# Plasma heat flux to a floating wafer

A floating wafer draws no net current, yet the plasma heats it. Every ion that arrives is matched by one electron, so the heat load can be counted per ion–electron pair. Each pair delivers the kinetic energy of the ion, the kinetic energy of the electron, and the energy released when the two charges end up as a neutral atom. The derivation below finds these three parts and adds them.

## Conventions and premises

The electron temperature $T_e$ is given in volts: $eT_e$ is the thermal energy, with $e>0$ the elementary charge. The potential $\phi$ is zero at the sheath edge and $-V_s$ at the wafer, so the sheath drop $V_s$ is positive. Fluxes $\Gamma$ count particles per area and time, positive toward the wafer. The heat flux $q$ is the power per area brought by charged particles. Heat brought by neutral gas and by radiation from the plasma is not part of $q$.

The premises are:

1. The sheath is steady, planar and uniform over the wafer. No collisions or ionisation occur in it.
2. All positive ions are singly charged atomic ions of mass $m_i$ in their ground state. Their thermal energy is neglected. No negative ions are present at the sheath edge.
3. The electrons moving toward the wafer at the sheath edge have a Maxwellian distribution, with density parameter $n_s$ equal to the ion density there. The electron density in the sheath is taken as $n_s e^{\phi/T_e}$; the change in it caused by the loss of electrons to the wafer is neglected.
4. The wafer absorbs every electron that reaches it and emits none.
5. Every ion is neutralised at the wafer and leaves as a ground-state atom. Accommodation is full: the wafer keeps the ion's kinetic energy and the energy released on neutralisation. The small thermal energy that the departing atom carries away is dropped here and evaluated in the illustration.
6. The wafer floats, so its net current is zero. With premise 1 this holds at each point of the surface.

## Step 1: one electron per ion

The net current density to the wafer is $e(\Gamma_i-\Gamma_e)$. Setting it to zero gives

$$\Gamma_e=\Gamma_i .$$

If $\mathcal E_i$ and $\mathcal E_e$ are the mean kinetic energies of an ion and an electron at impact, and $\mathcal E_n$ is the energy released by neutralising one pair, then

$$q=\Gamma_i\left(\mathcal E_i+\mathcal E_e+\mathcal E_n\right).$$

The remaining task is to find the three energies and the sheath drop.

## Step 2: ion speed at the sheath edge

Let ions enter the sheath at speed $u_0$. Define

$$\psi=-\frac{\phi}{T_e},\qquad u_B=\sqrt{\frac{eT_e}{m_i}},\qquad M=\frac{u_0}{u_B}.$$

Energy conservation gives the ion speed $u$ at a point in the sheath:

$$\tfrac12 m_iu^2=\tfrac12 m_iu_0^2+eT_e\psi .$$

Since the ion flux $n_iu$ is constant,

$$\frac{n_i}{n_s}=\left(1+\frac{2\psi}{M^2}\right)^{-1/2},\qquad \frac{n_e}{n_s}=e^{-\psi}.$$

Poisson's equation then reads

$$\lambda^2\frac{d^2\psi}{dx^2}=\left(1+\frac{2\psi}{M^2}\right)^{-1/2}-e^{-\psi},\qquad \lambda^2=\frac{\varepsilon_0T_e}{en_s}.$$

Close to the sheath edge $\psi$ is small, and the right-hand side becomes

$$\left(1-\frac{1}{M^2}\right)\psi+\dots$$

For $M<1$ the coefficient is negative and $\psi$ oscillates in space. Such a solution cannot join a monotonic sheath smoothly to the plasma. Therefore $M\ge1$, which is the Bohm criterion.

At $M=1$ the linear term vanishes and the next term is $+\psi^2$. The equation $\lambda^2\psi''=\psi^2$ has the monotonic solution $\psi=6\lambda^2/s^2$, where $s$ is the distance to a fixed point on the wafer side. The limiting case is thus compatible with a monotonic sheath. The model takes this limit as its entry condition:

$$u_0=u_B,\qquad \Gamma_i=n_su_B,\qquad \tfrac12m_iu_0^2=\tfrac12eT_e .$$

## Step 3: ion energy at the wafer

An ion falls through the full drop $V_s$ without collisions. Its energy at impact is

$$\mathcal E_i=eV_s+\tfrac12eT_e .$$

The second term is the energy with which the ion entered the sheath. It is kinetic energy, separate from the ion's thermal energy, which premise 2 neglects.

## Step 4: electron flux and electron energy

The sheath retards electrons. Let $v_x$ be the velocity component toward the wafer at the sheath edge. An electron reaches the surface if

$$\tfrac12m_ev_x^2>eV_s .$$

With $v_{\min}=\sqrt{2eV_s/m_e}$, the electron flux to the wafer is

$$\Gamma_e=n_s\sqrt{\frac{m_e}{2\pi eT_e}}\int_{v_{\min}}^{\infty}v_x\,e^{-m_ev_x^2/(2eT_e)}\,dv_x .$$

Now use the normal kinetic energy left at the wafer as the variable:

$$w=\tfrac12m_ev_x^2-eV_s,\qquad dw=m_ev_x\,dv_x .$$

The integral becomes

$$\Gamma_e=\frac{n_s\,e^{-V_s/T_e}}{\sqrt{2\pi m_eeT_e}}\int_0^\infty e^{-w/(eT_e)}\,dw
=n_s\sqrt{\frac{eT_e}{2\pi m_e}}\;e^{-V_s/T_e}.$$

The integrand shows that arriving electrons are distributed in $w$ as $e^{-w/(eT_e)}$. Their mean normal energy is

$$\langle w\rangle=\frac{\int_0^\infty w\,e^{-w/(eT_e)}\,dw}{\int_0^\infty e^{-w/(eT_e)}\,dw}=eT_e .$$

The field of a planar sheath has no component along the wafer, so the two transverse velocity components keep their Maxwellian distributions. Each contributes $eT_e/2$. Altogether,

$$\mathcal E_e=eT_e+2\cdot\tfrac12eT_e=2eT_e .$$

This mean exceeds the $\tfrac32eT_e$ of a Maxwellian electron in the volume, because the flux weights each electron by $v_x$. It does not depend on $V_s$. A higher barrier lowers the number of arriving electrons, but leaves the energy distribution of those that arrive unchanged.

## Step 5: the floating sheath drop

Set the electron flux of Step 4 equal to the ion flux of Step 2:

$$n_s\sqrt{\frac{eT_e}{2\pi m_e}}\;e^{-V_s/T_e}=n_s\sqrt{\frac{eT_e}{m_i}} .$$

The density and the factor $\sqrt{eT_e}$ cancel. Taking the logarithm gives

$$V_s=\frac{T_e}{2}\ln\frac{m_i}{2\pi m_e}.$$

The drop is proportional to $T_e$ and independent of plasma density. It is measured from the sheath edge, so it does not include the potential difference between the sheath edge and the plasma bulk.

## Step 6: energy released on neutralisation

Kinetic energies have been counted. What remains is the energy released when an ion and an electron, both at rest just outside the surface and well separated from each other, become an atom at rest.

Let $W$ be the energy needed to take an electron from the wafer and leave it at rest just outside. The process can be split into two steps:

- The wafer absorbs the plasma electron. This releases $W$.
- The ion takes an electron from the wafer. Removing that electron costs $W$, and its capture by the ion releases the ionisation energy $E_{iz}$. The net release is $E_{iz}-W$.

The sum is

$$\mathcal E_n=W+(E_{iz}-W)=E_{iz}.$$

The work function cancels. The wafer begins and ends with the same charge, and the net change is that one free ion and one free electron have become one atom. Adding a separate work-function term to the full $E_{iz}$ would count that energy twice.

## Result

Adding the three contributions gives

$$\boxed{\,q=\Gamma_i\left[eV_s+\tfrac12eT_e+2eT_e+E_{iz}\right]\,}$$

With the floating drop and the ion flux inserted,

$$q=n_s\sqrt{\frac{eT_e}{m_i}}\left[\kappa\,eT_e+E_{iz}\right],\qquad
\kappa=\frac52+\frac12\ln\frac{m_i}{2\pi m_e}.$$

The bracket is the energy delivered per collected ion.

### Check from the plasma side

The same result must follow from the energy that crosses the sheath edge. An electron that will reach the wafer carries on average $2eT_e+eV_s$ there, since it still has to climb the barrier. An ion carries $\tfrac12eT_e$. Including the energy later released on neutralisation, the sum per pair is

$$\left(2eT_e+eV_s\right)+\tfrac12eT_e+E_{iz},$$

which equals the bracket in the result. The sheath takes $eV_s$ from each collected electron and gives $eV_s$ to each ion. With equal fluxes, the field does no net work on the particles. The energy $eV_s$ that each ion gains in the sheath is therefore balanced by the energy that the collected electrons lose there.

### How the heat flux scales

At fixed electron temperature, $q$ is proportional to $n_s$. At fixed $n_s$, the logarithmic slope with temperature is

$$\frac{d\ln q}{d\ln T_e}=\frac12+\frac{\kappa eT_e}{\kappa eT_e+E_{iz}} .$$

The first term comes from the Bohm speed and the second from the energy per ion. The slope lies between $\tfrac12$ and $\tfrac32$, since the fraction lies between 0 and 1.

## Numerical illustration: a highly dissociated oxygen plasma

Consider a model oxygen plasma in which O$^+$ is the sole positive ion and the premises above hold. The conditions are:

- electron temperature $T_e=$ 3 V
- sheath-edge density $n_s=$ 5 × 10¹⁰ cm$^{-3}$
- ion mass $m_i=$ 16 amu
- wafer diameter 300 mm and wafer temperature $T_w=$ 350 K

The ionisation energy is an assumed, rounded model parameter, $E_{iz}=$ 14 eV. The heat fluxes below are therefore those of the model.

**Ion flux.** The Bohm speed is $u_B=$ 4.25 km/s. The ion flux is

$\Gamma_i=n_su_B=$ 2.13 × 10¹⁶ cm$^{-2}$ s$^{-1}$.

**Sheath drop.** The floating condition gives $V_s/T_e=$ 4.22, hence $V_s=$ 12.7 V.

**Energy per ion and heat flux.** Each row of the table is one term of the boxed result.

| Contribution | Expression | Energy per ion (eV) | Heat flux (W/cm²) | Share (%) |
|---|---|---:|---:|---:|
| Ion fall through the sheath | $eV_s$ | 12.7 | 0.0432 | 37.1 |
| Ion energy at sheath entry | $eT_e/2$ | 1.50 | 0.00511 | 4.4 |
| Electron kinetic energy | $2eT_e$ | 6 | 0.0204 | 17.6 |
| Neutralisation | $E_{iz}$ | 14 | 0.0477 | 41.0 |
| Total | | 34.2 | 0.116 | 100 |

**Power on the wafer.** Over one face of area $\pi D^2/4$, the charged particles deliver 82.3 W.

**Thermal energy of the departing atom.** Atoms leaving the surface with a half-Maxwellian flux at $T_w$ carry a mean energy $2k_BT_w$, by the same flux average as in Step 4 without a barrier. Here this is 0.0603 eV, less than one hundredth of the energy delivered per ion.

**Sensitivity.** At these conditions the logarithmic slope is 1.09. For a small change in $T_e$ at fixed $n_s$, the relative change in heat flux is this factor times the relative change in $T_e$.

At which electron temperature does the kinetic energy of the ions and electrons overtake neutralisation as the larger source of heat? The plot shows the total heat flux and these two parts against $T_e$ for O$^+$ ions, with $n_s=$ 5 × 10¹⁰ cm$^{-3}$ and $E_{iz}=$ 14 eV held fixed. The two parts are equal at $T_e=$ 2.08 V, and above this temperature the kinetic part is the larger one.

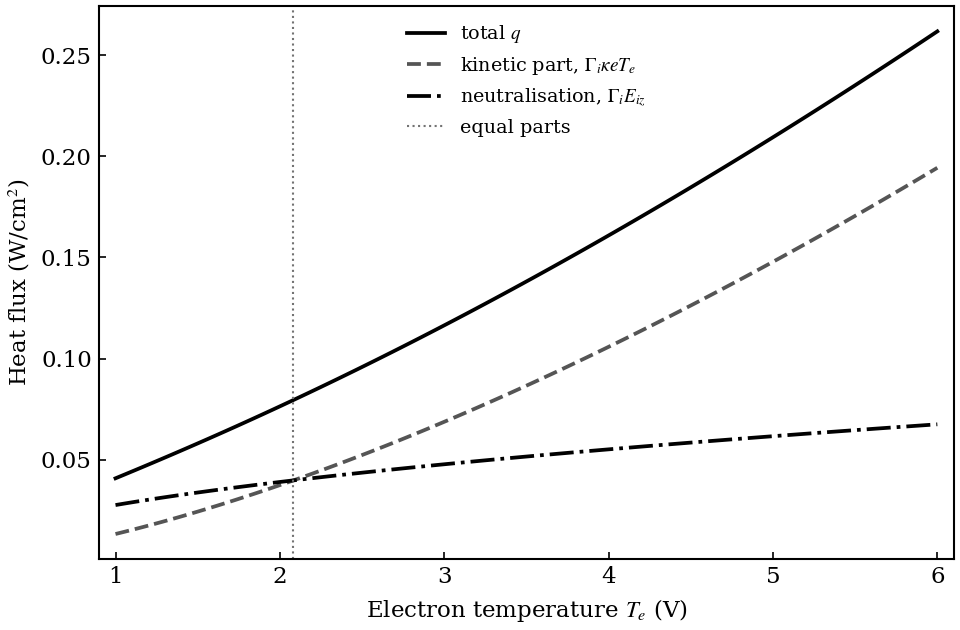

